# Specular X-ray decay without interlayer transport: solution key

**Problem.** Pt is deposited on an initially flat Pt(111) surface. In the model, the step-edge barrier is assumed so strong that no atom descends a step, and no atom climbs one. The specular X-ray intensity is $I$, and its value before deposition is $I_0$. Let $\Theta$ be the mean number of deposited layers, $d$ the layer spacing and $q$ the momentum transfer normal to the surface. Show in two independent ways that the height distribution is Poissonian and that

$$\frac{I}{I_0}=\exp[-2\Theta(1-\cos qd)].$$

State what each route assumes, and evaluate the result at the anti-Bragg position.

## (a) Premises and conventions (4 marks)

The surface is divided into $M$ equal cells, one for each atomic site of a full layer. Layers are numbered upwards, and layer 0 is the top layer of the initial crystal. The coverage $\theta_k$ is the number of atoms in layer $k$ divided by $M$, so $\theta_k=1$ for $k\le0$. Initially $\theta_k=0$ for $k\ge1$.

The growth premises are:

1. Every arriving atom sticks, and none desorbs.
2. Each arrival is uniformly distributed over the $M$ cells, whatever the present surface looks like.
3. An atom that lands on an exposed cell of layer $k-1$ becomes part of layer $k$ and remains in that layer. It may move sideways within it.
4. There are no overhangs or buried vacancies. Each atom in layer $k$ covers one cell of layer $k-1$.

Premise 4 makes the exposed fraction of layer $n$

$$p_n=\theta_n-\theta_{n+1},\qquad n\ge0.$$

This is also the fraction of the surface at height $nd$. Sideways motion within a layer leaves every $\theta_k$ and every $p_n$ unchanged.

The scattering premises are single (kinematic) scattering, equal scattering amplitudes for all atoms, and equal layer spacings. At the specular position the momentum transfer has no component parallel to the surface. The sideways position of an atom therefore contributes no phase, and the lateral shifts between successive (111) layers drop out. With

$$\varphi=qd,\qquad z=e^{i\varphi},$$

an atom in layer $k$ contributes $z^k$. In units of the amplitude of one full layer, the total amplitude is

$$A=\sum_{k=-\infty}^{\infty}\theta_k z^k .$$

The sum over the substrate is defined with a weak attenuation $e^{-\varepsilon m}$ at depth $m$, where $\varepsilon\to0^+$ after the sum has been taken. For $z\ne1$ the amplitude of the initial crystal is then

$$B=\lim_{\varepsilon\to0^+}\sum_{m=0}^{\infty}z^{-m}e^{-\varepsilon m}
=\frac{1}{1-z^{-1}}=\frac{z}{z-1}.$$

It is useful to define

$$g=|z-1|^2=2(1-\cos\varphi).$$

Since $|z|=1$, this gives $|B|^2=1/g$. It also gives $2\,\mathrm{Re}(z-1)=2\cos\varphi-2=-g$.

## (b) First derivation: rate equations and the height distribution (7 marks)

**Step 1: equations for the coverages.** Let $M\to\infty$ and treat the coverages as smooth functions of $\Theta$. During an increment $d\Theta$, a fraction $p_{k-1}$ of the arriving atoms lands on exposed layer $k-1$. Premise 3 places all of these atoms in layer $k$. Hence

$$\frac{d\theta_k}{d\Theta}=p_{k-1}=\theta_{k-1}-\theta_k,\qquad k\ge1.$$

Subtracting the equation for $\theta_{n+1}$ from that for $\theta_n$ gives

$$\frac{dp_n}{d\Theta}=p_{n-1}-p_n,\qquad n\ge1.$$

For $n=0$, the coverage $\theta_0=1$ is constant, so

$$\frac{dp_0}{d\Theta}=-p_0.$$

The initial values are $p_0=1$ and $p_n=0$ for $n\ge1$.

**Step 2: solution.** Put $u_n=e^{\Theta}p_n$. The equations become

$$\frac{du_0}{d\Theta}=0,\qquad \frac{du_n}{d\Theta}=u_{n-1}\quad(n\ge1),$$

with $u_0(0)=1$ and $u_n(0)=0$ for $n\ge1$. Thus $u_0=1$. If $u_{n-1}=\Theta^{n-1}/(n-1)!$, integration from zero gives

$$u_n=\int_0^\Theta\frac{s^{n-1}}{(n-1)!}\,ds=\frac{\Theta^n}{n!}.$$

By induction this holds for every $n$, and

$$\boxed{p_n=e^{-\Theta}\frac{\Theta^n}{n!}}$$

This is a Poisson distribution. Its mean is

$$\sum_{n=0}^{\infty}np_n=\Theta e^{-\Theta}\sum_{n=1}^{\infty}\frac{\Theta^{n-1}}{(n-1)!}=\Theta,$$

as conservation of the deposited atoms requires. In the same way $\sum n(n-1)p_n=\Theta^2$. The variance of $n$ is therefore $\Theta^2+\Theta-\Theta^2=\Theta$, and the root-mean-square height fluctuation is $d\sqrt\Theta$.

**Step 3: amplitude of the rough crystal.** Below an exposed cell of layer $n$ there is one atom per cell in every layer up to $n$. Such a stack contributes

$$B+\sum_{k=1}^{n}z^k=\frac{z}{z-1}+\frac{z(z^n-1)}{z-1}=\frac{z^{n+1}}{z-1}=Bz^n.$$

Since $\theta_k=\sum_{n\ge k}p_n$ for $k\ge0$, the layer sum can be regrouped by exposed height:

$$A=B\sum_{n=0}^{\infty}p_nz^n.$$

The regrouping is permitted because the deposited part converges absolutely: $\sum_{k\ge1}\theta_k=\Theta$.

**Step 4: intensity.** Inserting the Poisson distribution gives

$$\frac AB=e^{-\Theta}\sum_{n=0}^{\infty}\frac{(\Theta z)^n}{n!}=e^{\Theta(z-1)}
=e^{-\Theta(1-\cos\varphi)}e^{i\Theta\sin\varphi}.$$

The second factor has modulus one. Therefore

$$\boxed{\frac{I}{I_0}=\left|\frac AB\right|^2=e^{-2\Theta(1-\cos qd)}}$$

**Marking point.** The contributions $p_nz^n$ must be added before the modulus is squared. Averaging $|z^n|^2$ instead would give $\sum p_n=1$ and hence no decay, because it discards the interference between terraces.

## (c) Second derivation: one atom at a time (8 marks)

This route keeps $M$ finite and follows the intensity itself. It solves no rate equation and does not begin from a height distribution. A bar over a quantity denotes the average over repeated depositions with the same number $N$ of atoms.

**Step 1: mean change of amplitude.** Suppose that the present coverages are $\theta_k$ and the present amplitude is $A$. The next atom joins layer $k\ge1$ with probability $\theta_{k-1}-\theta_k$. These probabilities telescope to $\theta_0=1$. If the atom joins layer $k$, the amplitude changes by

$$\Delta A=\frac{z^k}{M}.$$

The average of $z^k$ over the possible layers is

$$\sum_{k\ge1}(\theta_{k-1}-\theta_k)z^k
=z+(z-1)\sum_{k\ge1}\theta_kz^k.$$

The last sum equals $A-B$, and $(z-1)B=z$. The right-hand side is therefore

$$z+(z-1)(A-B)=(z-1)A.$$

For the given present surface, the mean change is thus

$$\langle\Delta A\rangle=\frac{z-1}{M}A.$$

The individual coverages have dropped out: the present amplitude alone fixes its own mean change.

**Step 2: mean change of intensity.** The new squared modulus is

$$|A+\Delta A|^2=|A|^2+2\,\mathrm{Re}(A^*\Delta A)+|\Delta A|^2.$$

Whichever layer the atom joins, $|\Delta A|^2=1/M^2$. Averaging over the landing position gives

$$\langle|A+\Delta A|^2\rangle
=|A|^2+\frac{2\,\mathrm{Re}(z-1)}{M}|A|^2+\frac1{M^2}
=\left(1-\frac gM\right)|A|^2+\frac1{M^2}.$$

Now average over all earlier depositions as well. Define $J_N=\overline{|A_N|^2}/|B|^2$. Since $|B|^2=1/g$,

$$J_{N+1}=\left(1-\frac gM\right)J_N+\frac g{M^2},\qquad J_0=1.$$

**Step 3: solution of the recursion.** Subtract $1/M$ from both sides:

$$J_{N+1}-\frac1M=\left(1-\frac gM\right)\left(J_N-\frac1M\right).$$

Repeated use from $J_0=1$ yields

$$\boxed{J_N=\frac1M+\left(1-\frac1M\right)\left(1-\frac gM\right)^N}$$

This holds for any number of cells and atoms under the stated premises. The mean deposit is $\Theta=N/M$. At fixed $\Theta$, the limit $M\to\infty$ gives

$$J_N\to e^{-g\Theta}=e^{-2\Theta(1-\cos qd)}.$$

**Step 4: check by enumeration.** Take $M=2$ and $N=2$. The first atom joins layer 1. The second completes layer 1 with probability $1/2$, or joins layer 2 with probability $1/2$. The corresponding values of $A/B$ are $z$ and $(1+z^2)/2$. Thus

$$J_2=\frac12+\frac12\left|\frac{1+z^2}{2}\right|^2=\frac12+\frac12\cos^2\varphi.$$

The boxed formula gives the same value, because $1-g/2=\cos\varphi$.

**Step 5: height distribution.** Averaging the result of Step 1 over the earlier depositions gives a recursion for the mean amplitude, with solution

$$\frac{\overline{A_N}}B=\left(1+\frac{z-1}M\right)^N.$$

Step 1 also shows that $z\sum_{n\ge0}p_nz^n=(z-1)A$. Dividing by $z=(z-1)B$ gives $\sum p_nz^n=A/B$. Hence

$$\sum_{n=0}^{N}\overline{p_n}\,z^n=\left(1-\frac1M+\frac zM\right)^N.$$

Both sides are polynomials in $z$ that agree at infinitely many points of the unit circle, so their coefficients are equal:

$$\overline{p_n}=\binom Nn\frac1{M^n}\left(1-\frac1M\right)^{N-n}.$$

At fixed $n$ and $\Theta=N/M$, letting $M\to\infty$ gives $\binom Nn M^{-n}\to\Theta^n/n!$ and $(1-1/M)^{N-n}\to e^{-\Theta}$. The Poisson distribution follows.

**Step 6: one deposition run.** The mean amplitude ratio tends to $e^{\Theta(z-1)}$, whose squared modulus is $e^{-g\Theta}$. The mean intensity ratio has the same limit. Consequently

$$\frac{\overline{|A_N-\overline{A_N}|^2}}{|B|^2}
=J_N-\left|\frac{\overline{A_N}}B\right|^2\to0.$$

The amplitude of a single run thus converges in mean square to the average amplitude. The intensity formula applies to one run on a sufficiently large surface, as well as to the average over runs.

## (d) What each route assumes (3 marks)

Both routes use the growth and scattering premises in (a), including the flat initial surface. Neither needs the shape, size or spacing of the islands, since sideways motion within a layer does not alter the specular amplitude.

| | First derivation | Second derivation |
|---|---|---|
| Surface size | Infinite from the start | Finite; made infinite at the end |
| Coverages | Smooth functions with no fluctuations | Random, changed by single atoms |
| Quantity followed | Exposed fraction at each height | Amplitude and its squared modulus |
| Role of the Poisson law | Obtained first, then summed | Obtained separately; not used for the intensity |
| Meaning of $I$ | Squared modulus of the fluctuation-free amplitude | Mean squared modulus, including fluctuations |

The first route needs the arrivals to follow the exposed areas in the mean. The second uses the landing probability for each atom, conditional on the present surface. Its term $1/M$ comes from amplitude fluctuations and vanishes in the infinite-surface limit.

## (e) Anti-Bragg result and evaluation (3 marks)

At the anti-Bragg position $qd$ is an odd multiple of $\pi$. Then $\cos qd=-1$, $g=4$, and

$$\boxed{\frac I{I_0}=e^{-4\Theta}}$$

**Absence of oscillations.** For any fixed $q$,

$$\frac{d}{d\Theta}\left(\frac I{I_0}\right)=-g\,\frac I{I_0}.$$

Away from a Bragg position $g>0$, so the intensity falls strictly and has no maximum or minimum during growth. The factor $e^{i\Theta\sin qd}$ turns the phase of the amplitude but leaves its modulus unchanged. As $qd$ approaches a multiple of $2\pi$, $g\to0$ and the ratio tends to one at fixed $\Theta$.

**Contrast with perfect layer-by-layer growth.** Suppose instead that each layer is completed before the next begins. With $m$ complete layers and a fraction $\theta$ of the next,

$$\frac AB=z^m(1-\theta+\theta z).$$

At anti-Bragg this gives $I/I_0=(1-2\theta)^2$, which returns to one at every completed layer. The following table compares the two models.

| $\Theta$ | No interlayer transport, $qd=\pi$ | No interlayer transport, $qd=\pi/2$ | Layer by layer, $qd=\pi$ |
|---|---|---|---|
| 1/2 | 0.135 | 0.368 | 0 |
| 1 | 0.0183 | 0.135 | 1 |
| 3/2 | 0.00248 | 0.0498 | 0 |
| 2 | 3.35 × 10⁻⁴ | 0.0183 | 1 |

**Time dependence.** Let the given deposition rate be 0.02 layers per second. After 25 s the deposit is $\Theta=$ 0.500 layers, and the anti-Bragg ratio is 0.135. The intensity falls by a factor $e$ in a time $1/(4\times\text{rate})$, which is 12.5 s.

**Inverse use.** For a given anti-Bragg reading $I/I_0=$ 0.05, the model gives $\Theta=-\tfrac14\ln(I/I_0)=$ 0.749 layers.

**Finite surface.** Assume a coherently scattering model area of $M=$ 10000 cells. At anti-Bragg the two terms of $J_N$ are equal when

$$\left(1-\frac1M\right)\left(1-\frac4M\right)^{M\Theta}=\frac1M,
\qquad
\Theta=-\frac{\ln(M-1)}{M\ln(1-4/M)}.$$

This occurs at $\Theta=$ 2.30 layers. Beyond that deposit, the fluctuation term $1/M$ is the larger part of the mean intensity. As $M$ grows, the crossing moves to larger $\Theta$ as $\tfrac14\ln M$, and the exponential law extends over a correspondingly longer deposit.

Compared with the infinite-surface law $e^{-4\Theta}$, the mean intensity ratio $J_N$ of a finite surface falls equally fast at first but then levels off at $1/M$. The ratios are plotted on a logarithmic scale against $\Theta=N/M$ at the anti-Bragg position, with $M=$ 100 and $M=$ 10000 for the finite surfaces. The vertical line marks the deposit at which the two terms of $J_N$ are equal for the larger area.

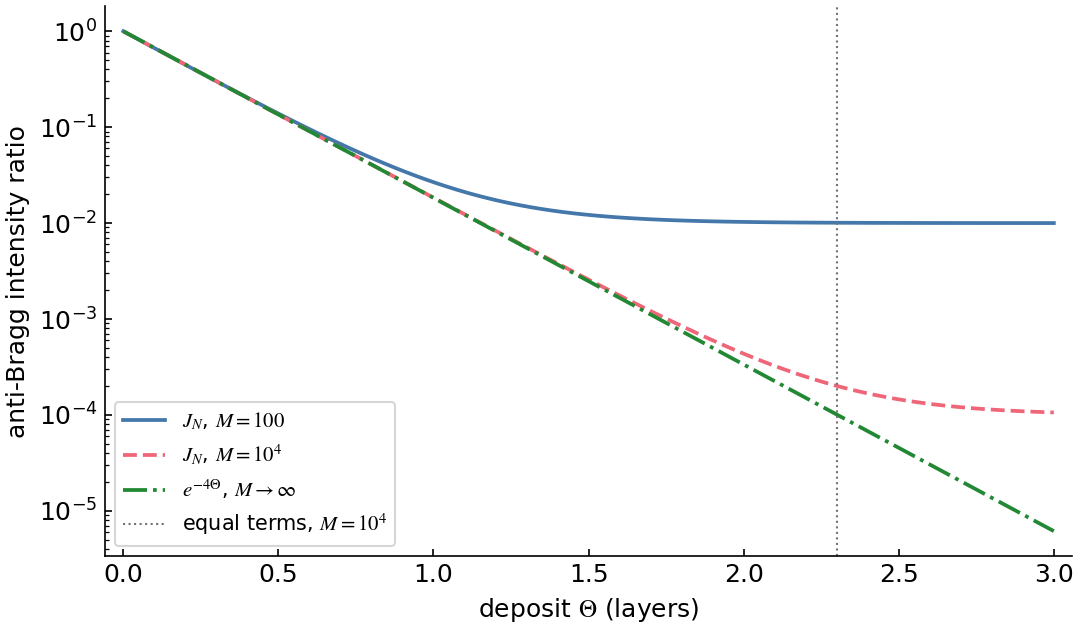

